Kinks in the nudged elastic band and the upwind tangent

Conventions

A band is a chain of images Rⱼ = (xⱼ, yⱼ) in a plane with potential energy V(x, y) and force f = −∇V. Each movable image has a unit tangent τⱼ, directed towards increasing j, and feels the nudged elastic band force

Gⱼ = fⱼ − (fⱼ·τⱼ)τⱼ + k(|Rⱼ₊₁ − Rⱼ| − |Rⱼ − Rⱼ₋₁|)τⱼ,  (1)

with spring constant k. The band relaxes by dRⱼ/dt = Gⱼ. The mobility is set to 1, so t has the unit length²/energy, a force is a speed, and a curvature of V is a rate.

We treat a stretch on which the energy falls strictly with j. Two tangents are compared:

- Central: τⱼ is parallel to Rⱼ₊₁ − Rⱼ₋₁.
- Upwind: τⱼ lies along the segment to the neighbour of higher energy, here parallel to Rⱼ − Rⱼ₋₁.

A band is either unbounded (all integers j) or pinned (j = 0, …, N, with images 0 and N fixed). The size of a transverse displacement is ‖x‖ = (Σ xⱼ²)^(1/2), summed over the movable images. All results are of first order in the displacements from a straight, evenly spaced band.

Problem 1. The linearised force

Let V = U(y) + ½C(y)x², with C > 0 and with a force along the path F = F∥ = −U′(y) > 0. The line x = 0 is the minimum energy path. Put the images at (xⱼ, jh + ηⱼ), where h is the spacing, and linearise (1) in xⱼ and ηⱼ.

Solution. The force is f = (−Cx, F − ½C′x²), which is (−Cx, F) to first order. The chord that defines the tangent has an x component of first order, so τⱼ = (sⱼ, 1) to first order, with the slope

central: sⱼ = (xⱼ₊₁ − xⱼ₋₁)/(2h),
upwind: sⱼ = (xⱼ − xⱼ₋₁)/h.  (2)

The product fⱼ·τⱼ = F − Cxⱼsⱼ equals F to first order. Hence

fⱼ − (fⱼ·τⱼ)τⱼ = (−Cxⱼ − Fsⱼ, 0).

The distance from image j to image j + 1 is h + ηⱼ₊₁ − ηⱼ to first order. The spring term is therefore itself of first order, and its x component, which carries another factor sⱼ, is of second order. The two directions decouple:

dxⱼ/dt = −Cxⱼ − Fsⱼ,  (3)

dηⱼ/dt = k(ηⱼ₊₁ − 2ηⱼ + ηⱼ₋₁).  (4)

The term −Fsⱼ comes from the projection: a tangent tilted by sⱼ removes a force F along the tilted direction and leaves a sideways remainder. The constant k is absent from (3), so stiffer springs do not damp transverse displacements at this order.

Problem 2. The continuum limit

From here on take F and C constant. Let h → 0 in (3) for a smooth x(y, t). Solve the resulting equation and find its stationary solutions.

Solution. Both slopes in (2) tend to ∂x/∂y, so

∂x/∂t + F ∂x/∂y = −Cx.  (5)

This is an advection-decay equation. For the initial shape φ(y), substitution confirms the solution

x(y, t) = exp(−Ct) φ(y − Ft).

A displacement is carried downhill at speed F and decays at rate C. In its lifetime 1/C it travels the distance F/C. Measured in image spacings this distance is

P = F/(Ch).  (6)

The stationary solutions are x(y) = x(y₀) exp[−C(y − y₀)/F]. They obey dx/dy = −Cx/F, so they are lines of force. One end value fixes such a line. Since the characteristics y − Ft = constant enter from the uphill side, the value to prescribe is the one at the uphill end. The uphill neighbour is thus the upwind neighbour of the flow (5).

Problem 3. Rates of the lattice waves

On the unbounded band put xⱼ ∝ exp(λt + iqj), with −π < q ≤ π; the displacement is the real part. Find λ(q) for both tangents, and for a tangent drawn to the downhill neighbour. How far do short waves travel?

Solution. The slopes (2) become

central: sⱼ = i(sin q) xⱼ/h,
upwind: sⱼ = [1 − exp(−iq)] xⱼ/h.

Insertion in (3) gives

central: λ = −C − i(F/h) sin q,  (7)

upwind: λ = −C − (F/h)(1 − cos q) − i(F/h) sin q.  (8)

With the central tangent every wave decays at the same rate C. None grows in continuous time, whatever F is, but the shortest wave lives as long as the longest. For the zigzag q = π the two neighbours of an image are equally displaced, the slope vanishes, and F drops out. With the upwind tangent the damping rises with |q|, from C at q = 0 to C + 2F/h = C(1 + 2P) at q = π.

The downhill neighbour gives sⱼ = [exp(iq) − 1] xⱼ/h and

Re λ = −C + (F/h)(1 − cos q).

The zigzag then grows for P > 1/2. The added damping in (8) therefore depends on choosing the uphill side.

Both (7) and (8) have the angular frequency ω = (F/h) sin q. The group velocity is

v = h dω/dq = F cos q.

Waves with |q| > π/2 run uphill, against the flow (5). With the central tangent a packet near q = π covers P spacings in one lifetime. With the upwind tangent these waves decay at a rate of at least C + F/h. In one lifetime they cover at most F/(C + F/h) = hP/(1 + P), which is less than one spacing.

Problem 4. How a kink forms

Call a change of sign of xⱼ between adjacent images a kink. (a) On the unbounded band start with x₀ = δ and all other xⱼ = 0. Find the initial velocities and the full motion. (b) For a band pinned at x₀ = x_N = 0, find d‖x‖²/dt.

Solution. (a) With the central tangent, (3) gives at t = 0

dx₀/dt = −Cδ,  dx₁/dt = +Fδ/(2h),  dx₋₁/dt = −Fδ/(2h).

The uphill neighbour is driven to the opposite side of the path, and a kink forms. The neighbours leave the path faster than the displaced image returns to it when F/(2h) > C, that is, when

F > 2Ch, or P > 2.  (9)

The Bessel functions obey 2Jⱼ′ = Jⱼ₋₁ − Jⱼ₊₁, with J₀(0) = 1 and Jⱼ(0) = 0 for j ≠ 0. So the full motion is

xⱼ(t) = δ exp(−Ct) Jⱼ(Ft/h).

At early times Jⱼ ≈ (Ft/2h)ʲ/j! is positive for j ≥ 0. Since J₋ⱼ = (−1)ʲJⱼ, the images on the downhill side move to one side of the path, while those on the uphill side alternate.

With the upwind tangent, (3) reads

dxⱼ/dt = −(C + F/h)xⱼ + (F/h)xⱼ₋₁.

No image responds to its downhill neighbour, so xⱼ = 0 for j < 0. Integrating successively for j = 0, 1, 2, … gives

xⱼ(t) = δ exp[−(C + F/h)t] (Ft/h)ʲ/j!.

Every displaced image has the sign of δ, and no kink forms. The profile is δ exp(−Ct) times a Poisson distribution in j of mean and variance Ft/h. In terms of y its centre is at Ft and its variance is Fht.

(b) Multiply (3) by 2xⱼ and sum. For the central slope, Σ xⱼ(xⱼ₊₁ − xⱼ₋₁) cancels in pairs. For the upwind slope, 2Σ xⱼ(xⱼ − xⱼ₋₁) = Σ (xⱼ − xⱼ₋₁)², where the last sum runs over the N segments. Thus

central: d‖x‖²/dt = −2C‖x‖²,
upwind: d‖x‖²/dt = −2C‖x‖² − (F/h) Σ (xⱼ − xⱼ₋₁)².  (10)

Condition (9) compares the initial speeds of the displaced image and its neighbours. By (10) it is not a threshold for growth of ‖x‖. The upwind tangent adds a loss that penalises differences between adjacent images.

Problem 5. A standing zigzag

Pin the uphill end on the path, x₀ = 0, and the downhill end beside it, x_N = δ. Take N even. Find the relaxed band for both tangents.

Solution. The difference between any solution and a stationary one vanishes at both ends, so by (10) it decays. The band therefore relaxes to the stationary solution.

For the central tangent, setting (3) to zero gives

xⱼ₊₁ − xⱼ₋₁ + (2/P)xⱼ = 0.

The trial form xⱼ = rʲ requires r − 1/r = −2/P. Define β by sinh β = 1/P. The roots are r = exp(−β) and r = −exp(β). For large P, β ≈ 1/P = Ch/F, and the first root reproduces the line of force of Problem 2. The second root alternates in sign and has no counterpart in (5).

The condition x₀ = 0 selects the combination exp(−βj) − (−1)ʲ exp(βj). Scaling it to x_N = δ gives

xⱼ = δ sinh(βj)/sinh(βN) for even j,
xⱼ = −δ cosh(βj)/sinh(βN) for odd j.  (11)

The converged band has a kink on every segment from j = 1 to j = N. Where βj is large, |xⱼ| ≈ |δ| exp[−β(N − j)], so the zigzag reaches 1/β images up the band. For large P this is about P images, or the length F/C. Since β < sinh β = 1/P, the length h/β exceeds hP = F/C for every spacing h.

For the upwind tangent the stationary condition is

xⱼ = [P/(1 + P)] xⱼ₋₁.

With x₀ = 0 every movable image lies on the path. The offset δ is confined to the last segment.

Problem 6. Explicit steps

Advance the unbounded band by Euler steps, Rⱼ → Rⱼ + Δt Gⱼ. For each tangent find the range of Δt in which all transverse waves decay, the best step, and the number of steps that guarantees a reduction of ‖x‖ by a factor ε < 1.

Solution. One step multiplies a wave by g = 1 + λΔt. Let ρ be the maximum of |g| over q. By Parseval's theorem one step multiplies ‖x‖ by at most ρ, and for ρ > 1 some waves grow. Write ν = FΔt/h for the Courant number.

The longitudinal equation (4) has g = 1 − 2kΔt(1 − cos q). Its waves do not grow if Δt ≤ 1/(2k). We take k small enough for this to hold.

Central tangent. From (7),

|g|² = (1 − CΔt)² + ν² sin²q.

The maximum lies at |q| = π/2, a wave with a period of four images:

ρ² = 1 − 2CΔt + (C² + F²/h²)Δt².

So ρ < 1 requires

Δt < Δt_c = 2C/(C² + F²/h²) = 2/[C(1 + P²)].  (12)

For a longer step, waves near that period grow, although they decay in continuous time. The parabola ρ² has its minimum at Δt = Δt_c/2, where

ρ_c = P/(1 + P²)^(1/2).  (13)

Upwind tangent. One step is

xⱼ → (1 − CΔt − ν)xⱼ + νxⱼ₋₁,  (14)

so g = 1 − CΔt − ν + ν exp(−iq). This is a circle of radius ν about a point on the real axis, and

ρ = |1 − CΔt − ν| + ν.

For Δt ≤ 1/(C + F/h) this gives ρ = 1 − CΔt. Both weights in (14) are then non-negative, so a displacement of one sign keeps that sign. For longer steps ρ = (C + 2F/h)Δt − 1, attained at q = π. So ρ < 1 requires

Δt < Δt_u = 2/(C + 2F/h) = 2/[C(1 + 2P)].  (15)

This is a Courant–Friedrichs–Lewy (CFL) condition, ν + CΔt/2 < 1: the flow must advance less than one spacing per step. The falling and rising branches of ρ meet at the best step, Δt = 1/(C + F/h), where

ρ_u = P/(1 + P).  (16)

Comparison. The ratio of the limits is Δt_u/Δt_c = (1 + P²)/(1 + 2P). It exceeds 1 when P > 2, which is condition (9) again. For large P,

Δt_c ≈ 2Ch²/F²,  Δt_u ≈ h/F.

Since (1 + P)² > 1 + P², we have ρ_u < ρ_c for every P > 0. At the best step, the reduction ε is guaranteed by the smallest whole number n with

n ≥ ln(1/ε)/ln(1/ρ).  (17)

Here ln(1/ρ_c) = ½ ln(1 + 1/P²) and ln(1/ρ_u) = ln(1 + 1/P). For large P,

n_c ≈ 2P² ln(1/ε),  n_u ≈ P ln(1/ε).

At fixed F and C the count scales as 1/h² with the central tangent and as 1/h with the upwind tangent.

Problem 7. Pinned ends

Carry the step limits over to a band with x₀ = x_N = 0. For the central tangent, find ‖x‖ after n steps if image l alone starts with a displacement δ.

Solution. For the central tangent try wⱼ = iʲ sin(mπj/N), with m = 1, …, N − 1. These vectors vanish at both ends, and the addition theorem for the sine gives

(wⱼ₊₁ − wⱼ₋₁)/2 = i cos(mπ/N) wⱼ.

They are therefore eigenvectors of (3), with λₘ = −C − i(F/h) cos(mπ/N) and

|gₘ|² = (1 − CΔt)² + ν² cos²(mπ/N).

The largest factor belongs to m = 1 and m = N − 1, which are waves of period four under a sine envelope. The limit is

Δt < 2C/[C² + (F/h)² cos²(π/N)],  (18)

which tends to (12) as N → ∞. The eigenvectors are orthogonal and have squared length N/2. Expanding the initial displacement in them gives

‖x‖² = δ² (2/N) Σₘ sin²(mπl/N) |gₘ|²ⁿ.  (19)

For the upwind tangent, (14) is a multiple of the identity plus ν times a shift by one image. On the pinned band the shift cannot increase ‖x‖. By the triangle inequality one step multiplies ‖x‖ by at most |1 − CΔt − ν| + ν, the same ρ as before. Condition (15) is thus sufficient for every N. At the best step the first weight in (14) vanishes. Each step then moves the profile one image downhill, and the linearised band lies on the path after N − 1 steps.

Problem 8. The order of accuracy

Bend the valley slightly: V = −Fy + ½C[x − u(y)]², with u = a cos κy and with a counted as a first-order quantity. Compare the relaxed unbounded band with the line of force for both tangents.

Solution. The force is (−C(x − u), F + C(x − u)u′). The correction to its y component is of second order. The steps of Problem 1 give

dxⱼ/dt = −C[xⱼ − u(jh)] − Fsⱼ.

Write u as the real part of a exp(iκy), and seek the stationary solution xⱼ = X exp(iκjh). The slope is sⱼ = Dxⱼ, with

continuum: D = iκ,
central: D = i sin(κh)/h = iκ − iκ³h²/6 + O(h⁴),
upwind: D = [1 − exp(−iκh)]/h = iκ + κ²h/2 + O(h²).

In each case X = aC/(C + FD). The continuum value X₀ = aC/(C + iFκ) describes the periodic line of force. The relative error of the complex amplitude is

E = X/X₀ − 1 = F(iκ − D)/(C + FD).  (20)

Its leading terms for h → 0 are

central: E ≈ iFκ³h²/[6(C + iFκ)],
upwind: E ≈ −Fκ²h/[2(C + iFκ)].

The central band is of second order in h, the upwind band of first order.

The first-order error and the damping have one source. Taylor expansion of the upwind slope gives sⱼ = ∂x/∂y − (h/2)∂²x/∂y² + O(h²). In the straight valley (3) then becomes

∂x/∂t + F ∂x/∂y = −Cx + (Fh/2) ∂²x/∂y² + O(h²).

The upwind tangent adds a diffusion with coefficient Fh/2. This accounts for the variance Fht in Problem 4 and for the extra damping (F/h)(1 − cos q) ≈ Fq²/(2h) of long waves in (8).

Problem 9. The tilted harmonic valley

Take V = −Fy + Cx²/2 with the assumed model parameters F = 1 eV/Å and C = 2 eV/Å², and an assumed spring constant k = 1 eV/Å². The pinned band has N = 10 segments of length h = 0.1 Å.

(a) Find P and the rates of the short waves.
(b) Displace image l = 5 by a small δ and take n = 40 Euler steps of Δt = 0.06 Å²/eV. What happens with each tangent?
(c) Find the relaxed band when the downhill end is pinned at x = δ.
(d) For the unbounded band, tabulate against h the step limits, the step counts for ε = 0.001, and the errors |E| when the valley is bent with an assumed wavelength 2π/κ = 4 Å.

Solution. Here U = −Fy, so F and C are constant, the path is x = 0, and the energy falls by Fh from each image to the next. The premises of Problems 1 to 7 hold for small δ.

(a) By (6), P = 5. The force exceeds 2Ch = 0.400 eV/Å, so (9) is met. With the central tangent the neighbours of a displaced image start off 2.50 times as fast as that image returns. By (7) the zigzag decays at the rate 2 eV/Å², and the wave of period four turns through 5 radians in one lifetime. By (8) the upwind tangent damps the zigzag at the rate 22 eV/Å².

(b) The springs allow steps up to 1/(2k) = 0.500 Å²/eV, which is more than Δt. The Courant number is ν = 0.600.

For the central tangent, (18) gives the limit 0.0424 Å²/eV. The chosen step exceeds it. The largest factor per step is |g₁| = 1.049, and (19) gives ‖x‖ = 4.26 |δ| after the 40 steps. The band develops growing kinks with a period of four images. In continuous time, (10) would give ‖x‖ = exp(−CnΔt)|δ| = 0.00823 |δ|, so the growth is caused by the finite step.

For the upwind tangent, (15) gives the limit 0.0909 Å²/eV. The chosen step is also below 1/(C + F/h) = 0.0833 Å²/eV. Hence no kink forms, ρ = 1 − CΔt = 0.880, and after the same steps ‖x‖ is at most 0.00602 |δ|.

(c) Here β = 0.199, so the reach of the zigzag is 1/β = 5.03 images. For the central tangent, (11) gives

x₉/δ = −0.859,  x₈/δ = 0.656,  x₇/δ = −0.596,

and next to the uphill end still x₁/δ = −0.285. For the upwind tangent all movable images lie at x = 0.

(d) The step limits follow from (12) and (15). The counts follow from (17) with (13) and (16), and the errors from (20). The subscripts c and u stand for central and upwind; h is in Å and Δt in Å²/eV.

h | P | Δt_c | Δt_u | n_c | n_u
0.4 | 1.25 | 0.390 | 0.286 | 28 | 12
0.2 | 2.50 | 0.138 | 0.167 | 94 | 21
0.1 | 5 | 0.0385 | 0.0909 | 353 | 38
0.05 | 10 | 0.00990 | 0.0476 | 1389 | 73

h | central error in % | upwind error in %
0.4 | 4.08 | 16.9
0.2 | 1.02 | 9.03
0.1 | 0.254 | 4.67
0.05 | 0.0635 | 2.38

All listed step limits lie below the spring limit. In the first row P < 2, and the central tangent allows the longer step. In the other rows P > 2, and the upwind tangent does.

The plot below shows the largest factor per step, ρ, against Δt for the unbounded band with F = 1 eV/Å, C = 2 eV/Å² and h = 0.1 Å, so that P = 5. With the central tangent ρ dips only to ρ_c = 0.981 and passes 1 at Δt_c = 0.0385 Å²/eV. With the upwind tangent it follows 1 − CΔt down to ρ_u = 0.833 at the best step, then rises steeply as the zigzag becomes the least damped wave, and passes 1 at Δt_u = 0.0909 Å²/eV.

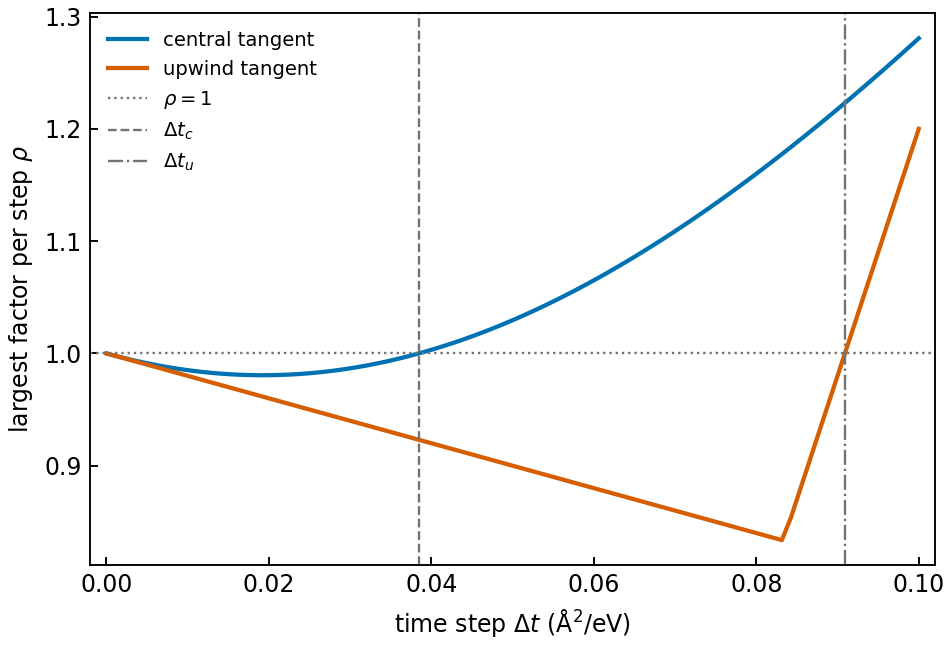

The last halving of h multiplies n_c by 3.93 and n_u by 1.92. It divides the central error by 4.00 and the upwind error by 1.96. These ratios are close to the limiting values 4 and 2 of Problems 6 and 8. In this model the upwind tangent removes the kinks and lowers the step count from order 1/h² to order 1/h, while the error of a bent path rises from order h² to order h.